# Appendix: Signal-to-noise ratio of the intensity interferometer

## Premises and conventions

Two telescopes, labelled 1 and 2, each of collecting area $A$, receive stationary light from the same source. Each feeds a photon-counting detector through an optical filter of peak transmission 1. The efficiency $\eta$ is the probability that a photon entering the aperture at the peak of the filter is counted, and it is the same in both arms. The spectral photon flux $n_\nu$ is the number of photons per unit time, area and optical frequency, **summed over both polarisations**. Both $\eta$ and $n_\nu$ are constant across the optical passband. The field is taken to be uniform over each aperture, and the geometrical delay between the arms is compensated.

Frequencies are measured in cycles per unit time. The Fourier transform of a function $w(\tau)$ is $W(f)=\int w(\tau)e^{2\pi i f\tau}d\tau$, and integrals without limits run over the whole real line. Spectral densities are two-sided, whereas the electrical bandwidth $\Delta f$ is **one-sided**: an ideal filter of bandwidth $\Delta f$ passes $-\Delta f<f<\Delta f$. Angular brackets denote ensemble averages. The signal-to-noise ratio $S/N$ is the mean of the correlator output divided by its standard deviation.

## Problem 1. Intensity correlations of unpolarised chaotic light

Let $E_{j\mu}(t)$ be the complex field amplitude at telescope $j$ in polarisation $\mu=1,2$. It is normalised so that $I_j=\sum_\mu|E_{j\mu}|^2$ is the photon flux per unit area, with mean $\Phi$ at both telescopes. Chaotic light is defined by amplitudes that are jointly circular complex Gaussian variables of zero mean. The light is unpolarised, and its coherence is assumed to factorise into a spatial and a temporal part:

$$\langle E_{1\mu}^*(t)E_{2\mu'}(t+\tau)\rangle=\frac{\Phi}{2}\,\delta_{\mu\mu'}\,\gamma_{12}\,g(\tau),\qquad g(0)=1. \tag{1}$$

Here $\gamma_{12}$ is the complex degree of spatial coherence, and the same relation holds at a single telescope with $\gamma_{12}$ replaced by 1. Find the covariance of the fluctuations $\delta I_j=I_j-\Phi$.

**Solution.** For circular Gaussian variables $X$ and $Y$ of zero mean, the Gaussian moment theorem gives

$$\langle|X|^2|Y|^2\rangle=\langle|X|^2\rangle\langle|Y|^2\rangle+|\langle X^*Y\rangle|^2 .$$

Apply it to each of the four polarisation pairs in $\langle I_1(t)I_2(t+\tau)\rangle$. The products of means add up to $\Phi^2$, which is removed on passing to the fluctuations. By Eq. (1), the last term vanishes for the two pairs with $\mu\ne\mu'$ and equals $(\Phi/2)^2|\gamma_{12}|^2|g|^2$ for each of the other two. Hence

$$\langle\delta I_1(t)\,\delta I_2(t+\tau)\rangle=\tfrac12\,\Phi^2\,|\gamma_{12}|^2\,|g(\tau)|^2 . \tag{2}$$

The factor $\tfrac12$ expresses the presence of two independent polarisations. The phase of $\gamma_{12}$ has dropped out.

## Problem 2. Coherence time and optical bandwidth

The optical filter has power transmission $K(\nu)$ and bandwidth $\Delta\nu=\int K\,d\nu$. Define the coherence time as $\tau_c=\int|g(\tau)|^2d\tau$. Find the Fourier transform $G(f)$ of $|g|^2$, and show that $\Phi\tau_c$ is independent of the width of a filter of fixed shape.

**Solution.** The transmitted flux is $\Phi=n_\nu\Delta\nu$, and the normalised spectrum is $s(\nu)=K(\nu)/\Delta\nu$. The Wiener–Khinchin theorem gives $g(\tau)=\int s(\nu)e^{-2\pi i\nu\tau}d\nu$. When this is inserted twice into the transform of $|g|^2$, the integral over $\tau$ produces a delta function that fixes the difference of the two optical frequencies at $f$:

$$G(f)=\int s(\nu)\,s(\nu+f)\,d\nu,\qquad \tau_c=G(0)=\frac{1}{\Delta\nu^2}\int K^2d\nu . \tag{3}$$

Multiplication by the flux gives

$$\Phi\tau_c=\kappa\,n_\nu,\qquad \kappa=\frac{\int K^2d\nu}{\int K\,d\nu}. \tag{4}$$

Stretching the filter curve along the frequency axis multiplies the numerator and the denominator of $\kappa$ by the same factor, so $\Phi\tau_c$ is unchanged. Since $0\le K\le1$, the shape factor obeys $\kappa\le1$. It equals 1 for a rectangular passband, $1/\sqrt2$ for a Gaussian one and $1/2$ for a Lorentzian one.

For the rectangular passband, Eq. (3) is the overlap of two rectangles displaced by $f$. This gives $\tau_c=1/\Delta\nu$ and

$$G(f)=\tau_c\left(1-\frac{|f|}{\Delta\nu}\right)\quad\text{for } |f|\le\Delta\nu, \tag{5}$$

with $G=0$ outside this interval.

## Problem 3. Fluctuations of the photocurrents

For given intensities, the two detectors are assumed to produce independent Poisson sequences of counts with rates $\eta AI_j(t)$. They have no dead time and, for the present, no dark counts and no timing jitter. With counts at times $t_{jk}$, the photocurrent fluctuation divided by the charge per count is

$$x_j(t)=\sum_k\delta(t-t_{jk})-r,\qquad r=\eta A\Phi=\eta An_\nu\Delta\nu .$$

Find the covariances of $x_1$ and $x_2$, and state when the photocurrents are shot-noise limited.

**Solution.** Divide time into bins of length $dt$, short compared with $\tau_c$. For a given intensity, the number of counts in a bin has mean and variance both equal to $\eta AI_j\,dt$, and different bins or different detectors are conditionally independent. By the law of total covariance, the covariance of two count numbers is the average of their conditional covariance plus the covariance of their conditional means.

The first contribution is $r\,dt$ for a bin paired with itself and zero for any other pair. The second follows from Eq. (2). Dividing by $dt^2$ and letting $dt\to0$ gives

$$\langle x_1(t)x_2(t+\tau)\rangle=\tfrac12r^2|\gamma_{12}|^2|g(\tau)|^2, \tag{6}$$

$$\langle x_j(t)x_j(t+\tau)\rangle=r\,\delta(\tau)+\tfrac12r^2|g(\tau)|^2 . \tag{7}$$

The spectral density of each current is therefore $r+\tfrac12r^2G(f)$, the sum of white shot noise and the excess noise of the light. Because $|g|^2$ is non-negative, $G(f)\le G(0)=\tau_c$. The ratio of excess noise to shot noise is thus at most

$$\varepsilon=\tfrac12r\tau_c=\tfrac12\kappa\,\eta An_\nu . \tag{8}$$

This is the mean number of counts per polarisation in one coherence time. The photocurrents are shot-noise limited when $\varepsilon\ll1$, a condition that does not contain $\Delta\nu$.

## Problem 4. Mean output of the correlator

Each $x_j$ passes through a linear filter with real impulse response $\ell(t)$ and transfer function $L(f)$. The product of the two outputs is averaged over a time $T$ that is long compared with the duration of $\ell$. Show that the result has the form

$$C=\frac1T\int_0^Tdt\int d\tau\;w(\tau)\,x_1(t)\,x_2(t+\tau), \tag{9}$$

and find $\langle C\rangle$ for an ideal filter with $\Delta f\ll\Delta\nu$.

**Solution.** The product of the outputs at time $t$ is

$$\iint dt'\,dt''\,\ell(t')\,\ell(t'')\,x_1(t-t')\,x_2(t-t'').$$

In its time average, take $t-t'$ as the new time variable and put $\tau=t'-t''$. The accompanying shift of the ends of the averaging interval is dropped under the premise on $T$. This yields Eq. (9) with

$$w(\tau)=\int\ell(t')\,\ell(t'-\tau)\,dt',\qquad W(f)=|L(f)|^2 .$$

Equation (9) equally defines a digital correlator, which gives the weight $w(\tau)$ to each pair of counts separated by $\tau$ and subtracts the contributions of the mean rates.

Averaging Eq. (9) with Eq. (6) and applying Parseval's theorem gives

$$\langle C\rangle=\tfrac12r^2|\gamma_{12}|^2\int w\,|g|^2d\tau=\tfrac12r^2|\gamma_{12}|^2\int W(f)\,G(f)\,df . \tag{10}$$

The ideal filter has $W=1$ for $|f|<\Delta f$ and $W=0$ elsewhere, so that $w(\tau)=\sin(2\pi\Delta f\tau)/(\pi\tau)$. For $\Delta f\ll\Delta\nu$, replace $G(f)$ by $\tau_c$ within the electrical passband, whose total width is $2\Delta f$:

$$\langle C\rangle=r^2\tau_c\,|\gamma_{12}|^2\,\Delta f . \tag{11}$$

For a rectangular optical passband with $\Delta\nu\ge\Delta f$, retaining Eq. (5) multiplies this mean by $1-\Delta f/(2\Delta\nu)$.

## Problem 5. Noise of the correlator

Define the shot-noise limit of the variance as its zeroth order in $\tau_c$ at fixed $r$ and $w$, the order at which both $\varepsilon$ and $\tau_c\Delta f$ vanish. At this order the two count sequences are treated as independent Poisson processes of constant rate $r$. Find the variance of $C$.

**Solution.** Independence makes the mean of $C$ vanish at this order and factorises the fourth moment into one average for each detector. Each factor is given by the first term of Eq. (7):

$$\langle x_1(t)x_1(t')\rangle\,\langle x_2(t+\tau)x_2(t'+\tau')\rangle=r^2\,\delta(t-t')\,\delta(t+\tau-t'-\tau').$$

Insert this into the square of Eq. (9). The first delta function sets $t'=t$, and the second then sets $\tau'=\tau$. The remaining integral over $t$ gives a factor $T$, so

$$\operatorname{Var}C=\frac{r^2}{T}\int w^2d\tau=\frac{r^2}{T}\int|W|^2df . \tag{12}$$

The factorisation used the independence of the detectors and required no Gaussian statistics of the currents. Equation (12) therefore imposes no lower limit on the number of counts per response time of the filter. For the ideal filter it becomes

$$\operatorname{Var}C=\frac{2r^2\Delta f}{T}. \tag{13}$$

## Problem 6. The signal-to-noise ratio

(a) Find $S/N$ for a rectangular optical passband and an ideal electrical filter, and explain its dependence on $\Delta\nu$. (b) Find the effect of an ideal polariser, with the same orientation in both arms. (c) Find the effect of an independent Poisson background of rate $r_b$ in each detector.

**Solution.** (a) Divide Eq. (11) by the square root of Eq. (13):

$$\frac SN=\frac{r^2\tau_c|\gamma_{12}|^2\Delta f}{r\sqrt{2\Delta f/T}}=r\tau_c\,|\gamma_{12}|^2\sqrt{\frac{\Delta f\,T}{2}} .$$

Equation (4) gives $r\tau_c=\kappa\eta An_\nu$, and $\kappa=1$ for the rectangular passband. Thus

$$\boxed{\;\frac SN=A\,\eta\,n_\nu\,|\gamma_{12}|^2\sqrt{\frac{\Delta f\,T}{2}}\;} \tag{14}$$

The premises are unpolarised chaotic light obeying Eq. (1), a uniform field over each aperture, detectors without dead time, timing jitter or background, $\varepsilon\ll1$ and $1/T\ll\Delta f\ll\Delta\nu$. For another shape of optical passband, the right-hand side is multiplied by $\kappa$.

The optical bandwidth cancels because $r\propto\Delta\nu$ and $\tau_c\propto1/\Delta\nu$. The signal, proportional to $r^2\tau_c$, then grows linearly with $\Delta\nu$. The standard deviation, proportional to $r$, grows in the same proportion.

(b) Behind the polariser the count rate is $r/2$, and the sum in Problem 1 has one term in place of two. The coefficient $r^2/2$ in Eq. (6) becomes $(r/2)^2$, so the mean output is halved. By Eq. (12) the standard deviation is halved as well, and $S/N$ is unchanged. If the two polarisations are separated and correlated by two detector pairs, the sum of the two independent outputs has twice the mean and twice the variance of either. This raises $S/N$ by $\sqrt2$.

(c) After subtraction of the total mean rate, an independent background adds nothing to Eq. (6). It replaces $r$ by $r+r_b$ in the shot noise and hence in Eq. (12). The ratio (14) is multiplied by

$$\frac{r}{r+r_b}=\left(1+\frac{r_b}{\eta An_\nu\Delta\nu}\right)^{-1}. \tag{15}$$

With a background whose rate $r_b$ does not depend on $\Delta\nu$, independence of the optical bandwidth thus requires the further condition $\Delta\nu\gg r_b/(\eta An_\nu)$.

## Problem 7. Timing jitter and the effective bandwidth

Each count is now recorded with an independent random timing error, drawn from the same distribution in both detectors. Let $p(\tau)$ be the probability density of the difference of two errors, with a width large compared with $\tau_c$. The optical passband is rectangular. (a) Find the weight $w$ that maximises $S/N$, and the bandwidth that takes the place of $\Delta f$ in Eq. (14). (b) Evaluate it for Gaussian errors of standard deviation $\sigma$ per detector. (c) Find the loss incurred by counting coincidences in a rectangular window instead.

**Solution.** (a) Independent displacements of its points turn a Poisson process of constant rate into another of the same rate. The variance (12) is therefore unchanged. The separation of each pair of counts from different detectors changes by the difference of two errors, so the covariance (6) is convolved with $p$. Since $|g|^2$ has area $\tau_c$ and is narrow compared with $p$,

$$\langle x_1(t)x_2(t+\tau)\rangle=\tfrac12r^2\tau_c|\gamma_{12}|^2\,p(\tau). \tag{16}$$

Equations (9), (12) and (16), with $r\tau_c=\eta An_\nu$, give

$$\frac SN=\tfrac12A\eta n_\nu|\gamma_{12}|^2\sqrt T\;\frac{\int w\,p\,d\tau}{\left(\int w^2d\tau\right)^{1/2}} . \tag{17}$$

By the Cauchy–Schwarz inequality, the last factor is at most $(\int p^2d\tau)^{1/2}$, and this bound is reached for $w\propto p$. With this matched weight, Eq. (17) takes the form of Eq. (14) with $\Delta f$ replaced by

$$\Delta f_{\rm eff}=\tfrac12\int p^2d\tau=\int_0^\infty|P(f)|^2df, \tag{18}$$

where $P$ is the Fourier transform of $p$.

(b) The difference of two independent Gaussian errors is Gaussian with variance $2\sigma^2$:

$$p(\tau)=\frac{e^{-\tau^2/4\sigma^2}}{2\sqrt\pi\,\sigma},\qquad P(f)=e^{-4\pi^2\sigma^2f^2}.$$

Let $t_J=2\sqrt{2\ln2}\,\sigma$ be the full width at half maximum of the response of one detector. Equation (18) then gives

$$\Delta f_{\rm eff}=\frac{1}{4\sqrt{2\pi}\,\sigma}=\frac{1}{2t_J}\sqrt{\frac{\ln2}{\pi}} . \tag{19}$$

The product $\Delta f_{\rm eff}\,t_J$ equals 0.235, and $S/N$ varies as $t_J^{-1/2}$.

The error made in the mean by passing to Eq. (16) can be bounded with Eq. (5). For the matched weight, the integral in Eq. (10) becomes $\int P^2G\,df$, and $\tau_c(1-|f|/\Delta\nu)\le G\le\tau_c$ at every $f$. The average of $|f|$ with weight $P^2$ is $1/[(2\pi)^{3/2}\sigma]=2\Delta f_{\rm eff}/\pi$. The finite coherence time therefore lowers the mean by a fraction of at most $2\Delta f_{\rm eff}/(\pi\Delta\nu)$.

(c) Take $w=1$ for $|\tau|<a$ and $w=0$ elsewhere, and put $u=a/(2\sigma)$. Then $\int w\,p\,d\tau=\operatorname{erf}u$ and $\int w^2d\tau=4\sigma u$. The ratio of Eq. (17) to its matched value is

$$\rho(u)=\left(\frac\pi2\right)^{1/4}\frac{\operatorname{erf}u}{\sqrt u}. \tag{20}$$

Setting its derivative to zero gives $\operatorname{erf}u=4u\,e^{-u^2}/\sqrt\pi$. The maximum lies at $u_0$ = 0.990, where $\rho$ = 0.943. The best window has the full width $2a=4\sigma u_0$, which is 1.68 times $t_J$.

## Problem 8. Flux and coherence of a thermal disc

A distant, spatially incoherent source is a uniform black-body disc of temperature $T_s$ and small angular diameter $\theta$. It is observed in a narrow band at wavelength $\lambda$ with circular apertures of diameter $D$. Their separation, projected perpendicular to the line of sight, is $b$. Find $n_\nu$, $\gamma_{12}$ and $S/N$.

**Solution.** By Planck's law, the photon radiance per unit optical frequency, summed over both polarisations, is $2\bar n/\lambda^2$, where $\bar n$ is the mean occupation of a mode. The disc subtends the solid angle $\pi\theta^2/4$, so

$$n_\nu=\frac{\pi\theta^2}{2\lambda^2}\,\bar n,\qquad \bar n=\frac{1}{e^{hc/\lambda k_BT_s}-1}. \tag{21}$$

For such a source, the van Cittert–Zernike theorem gives $\gamma_{12}$ as the normalised Fourier transform of the brightness distribution. Let $v\theta/2$, with $-1\le v\le1$, be the angular coordinate along the baseline. The strip of the disc at $v$ has a weight proportional to $\sqrt{1-v^2}$ and contributes the phase $\xi v$, where $\xi=\pi\theta b/\lambda$. Therefore

$$\gamma_{12}=\frac2\pi\int_{-1}^1\sqrt{1-v^2}\,\cos(\xi v)\,dv=\frac{2J_1(\xi)}{\xi}, \tag{22}$$

with $J_1$ the Bessel function of the first kind and order 1. Substitute Eqs. (21) and (22) and $A=\pi D^2/4$ into Eq. (14). The factor $\theta^2/\lambda^2$ in the flux cancels against that in $\xi^2$, leaving

$$\frac SN=\frac{\eta\,\bar n}{2}\left(\frac Db\right)^2J_1^2(\xi)\,\sqrt{\frac{\Delta f\,T}{2}} . \tag{23}$$

At fixed baseline, wavelength and source temperature, $S/N$ first rises with the angular diameter. It reaches its first maximum where $J_1'(\xi)=0$, at $\xi$ = 1.84, and vanishes at the first zero of $J_1$ beyond it.

## Problem 9. A pair of silicon avalanche diodes on two telescopes

Two telescopes of diameter $D$ = 1 m each feed a silicon single-photon avalanche diode (SPAD) with a timing jitter of 40 ps. Model each SPAD as the counter of Problem 7, assumed to have no dead time and a Gaussian response, and take the stated jitter as its full width at half maximum $t_J$.

The following model parameters are assumed:

- a wavelength $\lambda$ = 500 nm and an overall efficiency $\eta$ = 0.3;
- a projected baseline $b$ = 50 m;
- a black-body disc with $T_s$ = 10000 K and $\theta$ = 5.0 × 10⁻⁹ rad;
- a rectangular optical passband of width either 1 THz or 4 THz.

(a) Check the premises on the light and the bandwidths. (b) Find $S/N$ for $T$ = 3600 s, and the time needed to reach $S/N$ = 5. (c) Recover the result by counting coincidences for both optical bandwidths. (d) Find the effect of an assumed dark-count rate of 1000 s⁻¹ per detector.

**Solution.** (a) The photon energy is $hc/\lambda$ = 2.48 eV. It exceeds the fundamental band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so one photon carries enough energy to create an electron–hole pair.

Equation (21) gives $\bar n$ = 0.0596 and $n_\nu$ = 9.37 × 10⁻⁶ m⁻² s⁻¹ Hz⁻¹. With $A$ = 0.785 m², the count rate per unit optical bandwidth is $\eta An_\nu$ = 2.21 × 10⁻⁶. The jitter corresponds to $\sigma$ = 17.0 ps, and Eq. (19) gives $\Delta f_{\rm eff}$ = 5.87 GHz.

Four quantities measure how well the premises on the light and the bandwidths are met:

- The excess-noise parameter of Eq. (8) is $\varepsilon$ = 1.10 × 10⁻⁶.
- The ratio $\Delta f_{\rm eff}/\Delta\nu$ is 0.00587 for the narrower passband.
- The fractional optical bandwidth $\lambda\Delta\nu/c$ is 0.00667 for the wider passband.
- The degree of coherence between opposite edges of one aperture, from Eq. (22) with $b$ replaced by $D$, falls short of 1 by 1.2 × 10⁻⁴.

Each of the four is below 1/100. The averaging condition is met with $\Delta f_{\rm eff}T$ = 2.1 × 10¹³. By the bound of Problem 7(b), the finite coherence time lowers the mean output by a fraction of at most 0.0037 for either passband.

(b) The baseline gives $\xi$ = 1.57, so that $|\gamma_{12}|^2$ = 0.521. The bandwidth factor is $\sqrt{\Delta f_{\rm eff}T/2}$ = 3.25 × 10⁶. With the matched weight, Eq. (14) gives for this model

$S/N$ = **3.74** in 3600 s.

The corresponding standard deviation of an estimate of $|\gamma_{12}|^2$ is $|\gamma_{12}|^2/(S/N)$ = 0.14. Solving Eq. (14) for the averaging time gives

$$T=\frac{2}{\Delta f_{\rm eff}}\left(\frac{S/N}{A\eta n_\nu|\gamma_{12}|^2}\right)^2 , \tag{24}$$

so a ratio of 5 requires 6450 s. If the stated jitter were the standard deviation $\sigma$, Eq. (19) would lower $S/N$ by the factor $(8\ln2)^{1/4}$, to 2.44.

The main maximum of $S/N$ against angular diameter lies at $\xi$ = 1.84, where the loss of coherence begins to outweigh the gain in flux, and its height varies as $1/b^2$. The curves show Eq. (23) with the matched weight for three baselines, at $T$ = 3600 s and with the other model parameters unchanged. At $b$ = 50 m the assumed disc lies close to the maximum of 3.94, so no disc of this temperature reaches $S/N$ = 5 in that time without a shorter baseline.

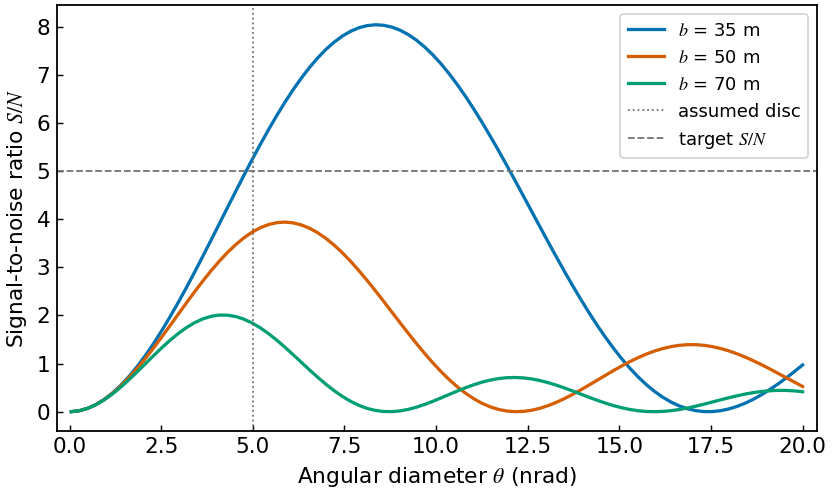

(c) The best rectangular window has the full width $2a$ = 67.3 ps. By Eq. (12), the variance of $TC$ for this window equals the mean number of accidental pairs, $N_{\rm acc}$. By Eq. (16), the mean of $TC$ is the number of excess pairs, $N_{\rm ex}$:

$$N_{\rm acc}=2a\,r^2T,\qquad N_{\rm ex}=\tfrac12r^2\tau_c|\gamma_{12}|^2\,T\operatorname{erf}u_0 .$$

The height of the coincidence peak relative to the accidental level is Eq. (16) at $\tau=0$ divided by $r^2$, namely $\tau_c|\gamma_{12}|^2/(4\sqrt\pi\,\sigma)$.

| Quantity | $\Delta\nu$ = 1 THz | $\Delta\nu$ = 4 THz |
|---|---|---|
| Coherence time (ps) | 1 | 0.250 |
| Count rate per detector (s⁻¹) | 2.21 × 10⁶ | 8.83 × 10⁶ |
| Relative peak height | 0.00432 | 0.00108 |
| Accidental pairs $N_{\rm acc}$ | 1.18 × 10⁶ | 1.89 × 10⁷ |
| Excess pairs $N_{\rm ex}$ | 3830 | 1.53 × 10⁴ |
| $N_{\rm ex}/\sqrt{N_{\rm acc}}$ | 3.53 | 3.53 |

Widening the passband lowers the relative peak height in proportion to $1/\Delta\nu$ and raises the number of accidental pairs in proportion to $\Delta\nu^2$. The relative noise of the accidental level falls as fast as the peak height does. Both columns therefore give the same ratio, equal to $\rho(u_0)$ times the matched value of part (b).

(d) The dark rate equals the stellar count rate at the optical bandwidth $r_b/(\eta An_\nu)$ = 0.453 GHz. Equation (15) multiplies $S/N$ by 0.9995 for the narrower passband and by 0.9999 for the wider one. With dark counts included, the model SPAD pair with matched weighting thus reaches $S/N$ = 3.74 and 3.74, respectively, in 3600 s.